# Damping of silicon current oscillations by desynchronised oxide domains

**Statement.** A silicon anode in very dilute fluoride is modelled as many independent oxide domains. All start a cycle together, and each draws every new cycle time afresh, with mean $T$ and small standard deviation $s$. The fundamental of the mean total current then decays, to leading order in $s/T$, by

$$e^{-2\pi^2 s^2/T^2}\quad\text{per time }T,$$

so its 1/e life is $T^2/(2\pi^2s^2)$ cycles. The comments below build a model with one Fourier mode in which this law holds without the restriction to small $s/T$.

## Comment 1, on "oxide domains": the model

Give each domain a phase $\theta$, which advances by $2\pi$ in one cycle of oxide growth and dissolution. Let it drift at the rate $\omega$ and diffuse with coefficient $D$, both constant, so that its variance after time $t$ is $2Dt$. Anodic current counts as positive, and one domain carries $a+b\cos\theta$.

The probability density $p(\theta,t)$ on the circle obeys

$$\partial_t p=-\omega\,\partial_\theta p+D\,\partial_\theta^2p .$$

Multiply by $e^{i\theta}$ and integrate by parts; the boundary terms cancel by periodicity. The mode $A=\langle e^{i\theta}\rangle$ satisfies a closed equation:

$$\dot A=(i\omega-D)A,\qquad A(0)=1,\qquad A(t)=e^{i\omega t-Dt}.$$

The start in phase, $\theta=0$ for every domain, supplies $A(0)=1$. For $N$ domains the mean total current is

$$\langle J\rangle=N\left[a+b\,e^{-Dt}\cos\omega t\right].$$

It remains to express $D$ by the spread of cycle times.

## Comment 2, on "standard deviation": from phase noise to cycle time

The phase can step back, so a cycle time $\tau$ is defined as the first time at which the phase has gained $2\pi$. The process has no memory, so successive cycle times are independent and identically distributed.

Let $u(x)=\langle e^{-\lambda\tau}\rangle$ for a domain that still has the phase distance $x$ to go. For $\lambda>0$,

$$Du''-\omega u'=\lambda u,\qquad u(0)=1,\qquad u\text{ bounded for }x\to\infty .$$

The solution is $u=e^{-rx}$ with $Dr^2+\omega r=\lambda$ and $r>0$. At $x=2\pi$ this gives

$$\varphi(\lambda)=\langle e^{-\lambda\tau}\rangle=e^{-2\pi r},\qquad r=\frac{-\omega+\sqrt{\omega^2+4D\lambda}}{2D}.$$

Expanding $\ln\varphi=-\lambda T+\lambda^2s^2/2-\dots$ about $\lambda=0$ yields

$$T=\frac{2\pi}{\omega},\qquad s^2=\frac{4\pi D}{\omega^3}.$$

Elimination of $\omega$ gives

$$DT=\frac{2\pi^2s^2}{T^2}.$$

No expansion in $s/T$ was used. For this model, the stated decay factor holds at every $s/T$.

## Comment 3, on "per cycle": numbers

Here a cycle means an elapsed time $T$, not the completion of a cycle by a particular domain. Take the period $T=$ 100 s and an assumed spread $s=$ 10 s. Then:

- the exponent per cycle is $DT=$ 0.197;
- the amplitude factor per cycle is 0.821;
- the 1/e life is 5.07 cycles, or 507 s.

These are values of the model with the assumed spread.

## Comment 4, on "mean $T$ and small $s$": the general statement

Now let the cycle times have some other distribution with density $f(\tau)$ and transform $\varphi(\lambda)$. Let $g(t)$ be the mean current of a domain at time $t$, counted as zero once its first cycle has ended. The mean current $j(t)$ of one domain obeys

$$j(t)=g(t)+\int_0^t f(\tau)\,j(t-\tau)\,d\tau,\qquad \tilde j(\lambda)=\frac{\tilde g(\lambda)}{1-\varphi(\lambda)} .$$

A simple pole with nonzero residue, where $\varphi(\lambda)=1$, contributes a term proportional to $e^{\lambda t}$, provided the inversion contour can be moved past it. The fundamental belongs to the root near $2\pi i/T$.

Write $\varepsilon=s/T$ and $z=\lambda T$. Suppose that near $z=2\pi i$ the cumulants beyond the second contribute $O(\varepsilon^3)$ to $\ln\varphi$. On the branch $\ln\varphi=-2\pi i$,

$$-z+\tfrac12\varepsilon^2z^2+O(\varepsilon^3)=-2\pi i
\quad\Rightarrow\quad
z=2\pi i-2\pi^2\varepsilon^2+O(\varepsilon^3).$$

The real part is the stated exponent. In the diffusing-phase model the same condition reads $r=i$, and $\lambda=Dr^2+\omega r$ becomes $i\omega-D$, which is the rate found in Comment 1.

## Comment 5, on "small": a second closed form

Gamma-distributed cycle times with the same mean and spread have $\varphi=(1+\varepsilon^2z)^{-1/\varepsilon^2}$. For $\varepsilon^2<1/2$ the root is

$$z=\frac{e^{2\pi i\varepsilon^2}-1}{\varepsilon^2},\qquad
-\operatorname{Re}z=\frac{1-\cos(2\pi\varepsilon^2)}{\varepsilon^2}.$$

This tends to $2\pi^2\varepsilon^2$ for small $\varepsilon$, but is smaller at finite $\varepsilon$ because $1-\cos x<x^2/2$ for $x\neq0$. The second row below uses a larger assumed spread.

| $s$ (s) | Exponent per cycle, diffusing phase | Exponent per cycle, gamma times |
|---|---|---|
| 10 | 0.19739 | 0.19733 |
| 40 | 3.1583 | 2.9011 |

Mean and standard deviation therefore fix the leading term, while the rest depends on the distribution.

## Comment 6, on "afresh": redrawn or permanent differences

Suppose instead that each domain keeps one angular frequency, drawn from a normal distribution with mean $2\pi/T$ and standard deviation $2\pi s/T^2$. To first order this again gives periods with standard deviation $s$. Averaging $e^{i\Omega t}$ over the frequencies $\Omega$ at $t=nT$ gives the amplitude

$$e^{-2\pi^2n^2s^2/T^2}.$$

The exponent grows as $n^2$, so there is no constant factor per cycle. The first spread gives:

| Cycles $n$ | Amplitude, redrawn times (diffusing phase) | Amplitude, permanent frequencies |
|---|---|---|
| 1 | 0.821 | 0.821 |
| 2 | 0.674 | 0.454 |
| 5 | 0.373 | 0.00719 |

With permanent frequencies the 1/e life is $T/(\sqrt2\,\pi s)$, here 2.25 cycles. It is the square root of the life with redrawn times, both counted in cycles.

On a logarithmic scale the amplitude falls along a straight line when cycle times are redrawn, but along an ever steeper curve when frequencies are permanent. Both amplitudes are plotted against the elapsed time in cycles, with $T=$ 100 s and $s=$ 10 s held fixed. The curves cross after one cycle, and each meets the horizontal line at its 1/e life.

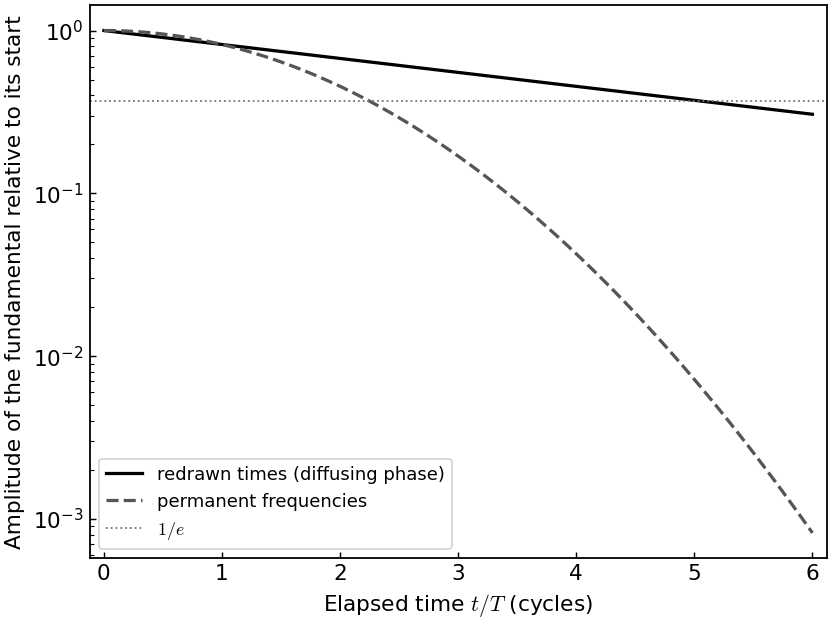

## Comment 7, on "fundamental": the overtones

If the current of a domain also contains $\cos m\theta$, the equation for $p$ gives $\langle e^{im\theta}\rangle=e^{im\omega t-m^2Dt}$. The exponent of the $m$-th harmonic is $m^2$ times that of the fundamental. For $m=2$ the factor per cycle is 0.454, so the mean waveform becomes more nearly sinusoidal as it decays.

## Comment 8, on "mean total current": a finite number of domains

Return to the current $a+b\cos\theta$ and set $q=e^{-Dt}$. Independence makes the variances add:

$$\operatorname{Var}J=\frac{Nb^2}{2}\,(1-q^2)\left(1-q^2\cos2\omega t\right)\le\frac{Nb^2}{2}.$$

The bound follows from $(1-q^2)(1+q^2)\le1$. Relative to the mean amplitude $N|b|q$, the standard deviation is thus at most $e^{Dt}/\sqrt{2N}$.

For an assumed $N=$ 10000 domains and the first spread, this bound is 0.0192 at the 1/e life. It reaches one after $T^2\ln(2N)/(4\pi^2s^2)=$ 25.1 cycles. Up to that time the standard deviation of the total current does not exceed the amplitude of its mean oscillation.